**The formula.** Repeated indices are summed. A long acoustic wave has unit propagation direction $\mathbf N$ and unit polarisation $\mathbf U$, both referred to the stress-free, unstrained body. The constants $C$ are the second and third derivatives of the elastic energy per reference volume, $\Phi(\eta)$, at Lagrangian strain $\eta=0$. With $d\ln\omega=-\gamma_{jk}\,d\eta_{jk}$,

$$\gamma_{jk}=-\frac{2wU_jU_k+C_{jkmn}N_mN_n+C_{jkumvn}U_uU_vN_mN_n}{2w},\qquad w=C_{umvn}U_uU_vN_mN_n .$$

**Beside "$d\ln\omega$": what is held fixed?** The wave vector $K\mathbf N$ in reference coordinates. The reference density $\rho_0$ is fixed too, so $\rho_0\omega^2/K^2=S$ gives $d\ln\omega=\tfrac12 d\ln S$, where $S$ is the stiffness met by the wave.

**Beside the numerator: why three terms?** Apply a pure stretch $F=1+\eta+O(\eta^2)$ and add a wave gradient $g\,U_iN_m$. With $\mathbf V=F^{T}\mathbf U$, the second derivative of $\Phi$ in $g$ at $g=0$ is

$$S=\frac{\partial\Phi}{\partial\eta_{mn}}N_mN_n+V_uV_vN_mN_n\frac{\partial^2\Phi}{\partial\eta_{um}\partial\eta_{vn}} .$$

To first order in $\eta$, the stress in the first part gives $C_{jkmn}N_mN_n\eta_{jk}$, and the strained stiffness gives the third-order term. The change $\mathbf V-\mathbf U=\eta\mathbf U$ gives $2wU_jU_k\eta_{jk}$, because $C_{umvn}N_mN_nU_v=wU_u$.

**Beside $\mathbf U$: may it stay fixed?** Yes, to first order: an eigenvalue shifts by the perturbation's expectation value in the unperturbed eigenvector. For degenerate modes, $\mathbf U$ must diagonalise the perturbation within the degenerate space.

**Question.** Model fused silica as an isotropic glass with assumed ratios $C_{12}/C_{11}=$ 0.2, $C_{111}/C_{11}=$ 7 and $C_{112}/C_{11}=$ 3. A longitudinal wave runs along axis 1 under $\eta_{11}$. How does its $\gamma$ respond to each of these changes, made singly?

- A: $C_{11}$ is multiplied by 1.1, with $C_{111}$ fixed.
- B: $C_{111}$ reverses sign.
- C: the strain becomes $\eta_{22}$.
- D: the polarisation turns to axis 2.

**Reasoning first.** Initially

$$\gamma=-\frac{3C_{11}+C_{111}}{2C_{11}}=-\frac32-\frac{C_{111}}{2C_{11}},$$

which is negative: stretching raises the frequency.

- A: the second term shrinks, so $\gamma$ rises but stays negative.
- B: since $C_{111}>3C_{11}$, the sum $3C_{11}+C_{111}$ turns negative and $\gamma$ becomes positive.
- C: $U_2=0$ removes the first term of the numerator, while $C_{12}<C_{11}$ and $C_{112}<C_{111}$ replace the others. Thus $\gamma$ stays negative but weakens.
- D: $U_1=0$ removes the first term, and $w$ becomes $C_{66}=(C_{11}-C_{12})/2$. The third-order constant becomes $C_{166}=(C_{111}-C_{112})/4$. The numerator falls by a factor 5, the denominator by the smaller factor 2.50, so $\gamma$ stays negative but weakens. The strain $\eta_{11}$ treats axes 2 and 3 alike, so this $\mathbf U$ is allowed.

**Then calculation.** The initial value is −5.

| Change | Formula with the original constants | New $\gamma$ | Shift |
|---|---|---:|---:|
| A | $-\frac32-C_{111}/(2sC_{11})$, $s=$ 1.1 | −4.68 | 0.318 |
| B | $-(3C_{11}-C_{111})/(2C_{11})$ | 2 | 7 |
| C | $-(C_{12}+C_{112})/(2C_{11})$ | −1.60 | 3.40 |
| D | $-(C_{11}+C_{166})/(2C_{66})$ | −2.50 | 2.50 |

All four shifts are positive, but among these changes B alone reverses the frequency response: stretching then lowers $\omega$.

Change B, the sign reversal of $C_{111}$, is shown here on the line of $\gamma$ against $C_{111}/C_{11}$, with the longitudinal wave along axis 1 and the strain $\eta_{11}$ kept. Change A moves only a short way along the same line, whereas B passes the zero at $C_{111}=-3C_{11}$. A negative $C_{111}$ alone is therefore not enough to make $\gamma$ positive: its magnitude must exceed $3C_{11}$.

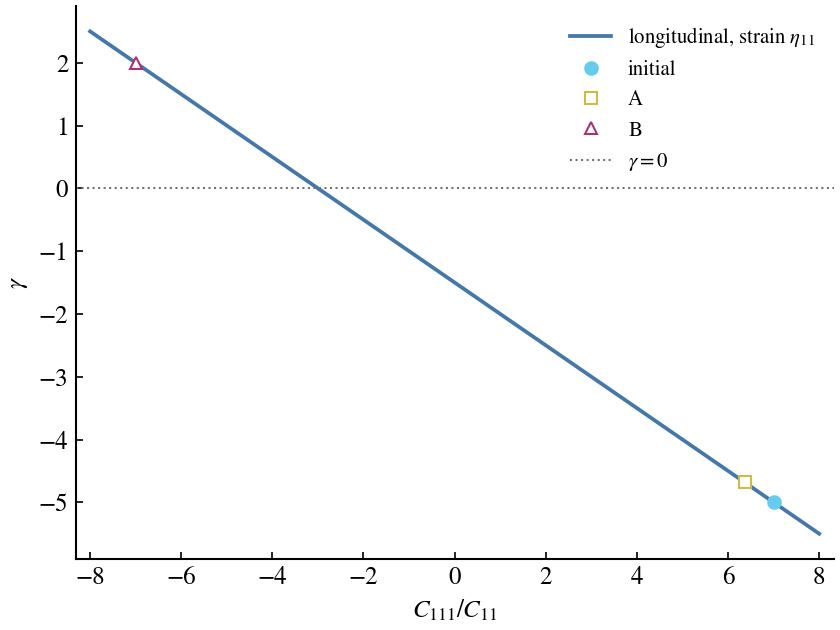

